Response of the optimum leakage-to-switching ratio

A block of logic running at a prescribed clock frequency can trade its supply voltage V against its threshold voltage VT. Lowering both saves switching power and costs leakage power. We find the ratio of the two powers at the best compromise, and then ask how it responds when one condition is changed and both voltages are chosen anew.

The model and its optimum

Let the total power be P = Psw + Pleak, with

Psw = aCfV²,  Pleak = IV exp(−VT/s),  s = nkT/q.  (1)

Here a is the activity factor, C the total capacitance, f the clock frequency, I the leakage prefactor, n the subthreshold slope factor, k Boltzmann's constant, T the temperature and q the elementary charge. The critical path has a delay proportional to V/(V − VT)^A and fills the clock period, so that

f = κ(V − VT)^A/V.  (2)

We take 0 < VT < V and 1 ≤ A ≤ 2. The parameters a, C, I, n, κ and A are independent of the voltages and of temperature. Both voltages are freely adjustable, and VT is the threshold at the operating temperature.

Define three auxiliary voltages,

u = (V − VT)/A,  W = V − u = (1 − 1/A)V + VT/A,  H = V − u/A,

all positive. By (2), u is proportional to (fV)^(1/A). Since VT = V − Au, changes that preserve the timing obey

dVT = W d ln V − u d ln f,  dW = H d ln V − (u/A) d ln f.  (3)

At fixed f, differentiation of (1) along this constraint gives

V dP/dV = 2Psw − (W/s − 1)Pleak.  (4)

A stationary point requires W > s, and there the ratio r = Pleak/Psw is

r = 2s/(W − s) = 2/[(V/s)(1 − (V − VT)/(AV)) − 1].  (5)

A second differentiation gives, at that point,

V² d²P/dV² = 2Psw N/[s(W − s)],  N = W² − s² − Hs.

The point is a local minimum when N > 0. This minimum, followed continuously as conditions change, is what we call the optimum.

The question

A block of low-activity control logic has its optimum at V₀ = 0.9 V and VT₀ = 0.40 V at 300 K. Assume the model parameters A = 1.3 and n = 1.5; all numbers below belong to this model. Then s = 38.8 mV, u = 0.385 V, W = 0.515 V, H = 0.604 V and N = 0.241 V², which is positive. Equation (5) gives r₀ = 0.163, so leakage takes 14.0% of the total power.

In which direction, and by how much, does the optimum ratio move if, one change at a time,

(a) the activity is multiplied by 2,
(b) the leakage prefactor is multiplied by 10,
(c) the clock frequency is multiplied by 1.2,
(d) the temperature is raised to 360 K?

Prediction by reasoning

Neither a, I nor f appears in (5); they act on r by moving the optimum voltages. To see how, solve the ratio of the two powers in (1) for the threshold:

VT = s ln[I/(aCfVr)].  (6)

Differentiating (6) at fixed C and using (3) gives

(W + s) d ln V = s d ln(I/a) + (u − s) d ln f + VT d ln s − s d ln r,  (7)

while (5) and (3) give

(W − s) d ln r = W d ln s − dW = W d ln s − H d ln V + (u/A) d ln f.  (8)

For a first estimate we hold r constant inside the logarithm of (6), which drops the last term of (7). We find the shift of V from what remains, read the shift of r from (8), and treat the resulting exponents as constant over the change. The dropped term is restored afterwards.

(a) At the old voltages, more activity lowers r. The right side of (4) becomes positive, so power is saved by lowering the supply. The threshold must fall with it to keep the timing, W falls, and by (5) the ratio ends above its starting value. More switching thus raises the share of leakage. Equations (7) and (8) give the estimate r ∝ a^G, with

G = Hs/(W² − s²) = 0.0887,

a rise of 6.3%.

(b) Multiplying a and I by a common factor multiplies P by that factor and leaves the optimum voltages in place. A larger I therefore acts on r like a smaller a. Both voltages rise, and the leakier transistors end with a smaller share of leakage. The estimate r ∝ I^(−G) gives a fall of 18%.

(c) A faster clock needs more overdrive V − VT. Because u > s, (7) raises the supply, as the power (u − s)/(W + s) = 0.624 of f, while (6) lowers the threshold. These shifts pull W = (1 − 1/A)V + VT/A in opposite directions. Per unit of ln f, the supply term adds 130 mV and the threshold term removes 48.4 mV. The supply term wins, so W grows and r falls, by an estimated 3.1%.

(d) Heating increases s. If both voltages grew in proportion to s, (5) would leave r unchanged. By (7), however, the supply grows as the smaller power VT/(W + s) = 0.722 of s, and by (3) W grows as the power 0.846. Hence W/s falls and r rises, by an estimated 3.1%. An increase of n by the same factor has the same effect, since n and T enter through s alone.

Linear response

Now keep the last term of (7) and eliminate d ln V between (7) and (8). With the definitions of W and H, the result is

N d ln r = Hs d ln(a/I) + V[s − (1 − 1/A)u] d ln f + [Ws + uV(A − 1)²/A] d ln s.  (9)

The first estimate has the same right side, with W² − s² in place of N. Since N = (W² − s²)(1 − G), restoring the dropped term multiplies each estimated exponent of r by the same factor, 1/(1 − G) = 1.10, and changes no sign. At the reference point,

∂ ln r/∂ ln a = −∂ ln r/∂ ln I = 0.0973,
∂ ln r/∂ ln f = −0.187,
∂ ln r/∂ ln T = 0.183.

The activity and temperature coefficients in (9) are positive at any optimum of the model. The frequency coefficient is negative when (V − VT)(A − 1)/A² exceeds s, and positive when it is less than s. For blocks with the same optimum voltages and the same s as ours, the sign changes at

A* = 2/[1 + √(1 − 4s/(V − VT))] = 1.09.

With A below A*, a sufficiently small increase of the clock frequency would raise the ratio.

Finite changes

Let a, I and f be multiplied by factors ma, mI and mf, let s change from its reference value s₀, and put y = V/V₀. Equations (1) and (2) become

VT = V − (V₀ − VT₀)(mf y)^(1/A),
r = r₀ [mI/(ma mf y)] exp(VT₀/s₀ − VT/s),
P/P₀ = ma mf y²(1 + r)/(1 + r₀),  (10)

where P₀ is the reference power. Equating this r to (5) gives one equation for V, which we solve numerically. The last column of the table is the prediction of (9), obtained by raising the factor of change to the corresponding exponent.

Case | V (V) | VT (V) | r at the optimum | Change of r (%) | r from (9)
Reference | 0.900 | 0.400 | 0.163 | 0 | 0.163
(a) activity | 0.852 | 0.373 | 0.175 | 7.3 | 0.174
(b) leakage | 1.056 | 0.491 | 0.133 | -18.2 | 0.130
(c) clock | 1.026 | 0.390 | 0.156 | -4.2 | 0.157
(d) temperature | 1.025 | 0.472 | 0.168 | 3.3 | 0.168

All four signs agree with the reasoning, and (9) reproduces the new ratios with a largest relative deviation of 2.3%.

To isolate the effect of choosing the voltages anew, set y = 1 in (10). The supply is then held at V₀, and the threshold moves in case (c) alone, to meet the faster clock.

Case | r, supply held | P/P₀, supply held | P/P₀ at the new optimum
(a) activity | 0.0814 | 1.86 | 1.81
(b) leakage | 1.63 | 2.26 | 1.34
(c) clock | 0.945 | 2.01 | 1.55
(d) temperature | 0.908 | 1.64 | 1.30

With the supply held, each change moves r by a factor of 2 or more. At the new optimum, r differs from r₀ by less than a fifth, and in cases (a), (b) and (c) it has moved in the direction opposite to the shift at held supply. The minimum power nevertheless rises by more than a fifth in each case. 

How much of a change in the leakage prefactor still shows in r once the voltages are chosen anew? The plot gives r against the factor mI on logarithmic axes, with a and f at their reference values and T = 300 K. With the supply held, r grows in proportion to I, whereas at the optimum it falls slowly and stays close to the power law from (9), whose exponent is −0.0973.

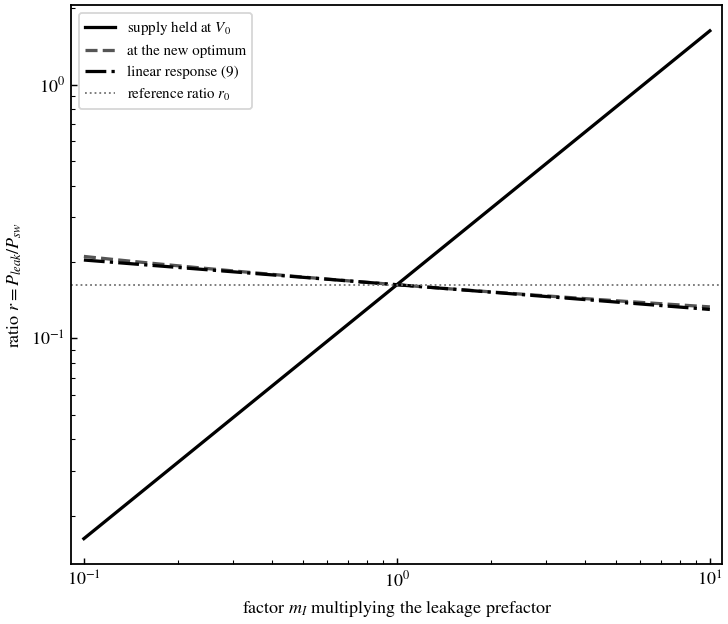

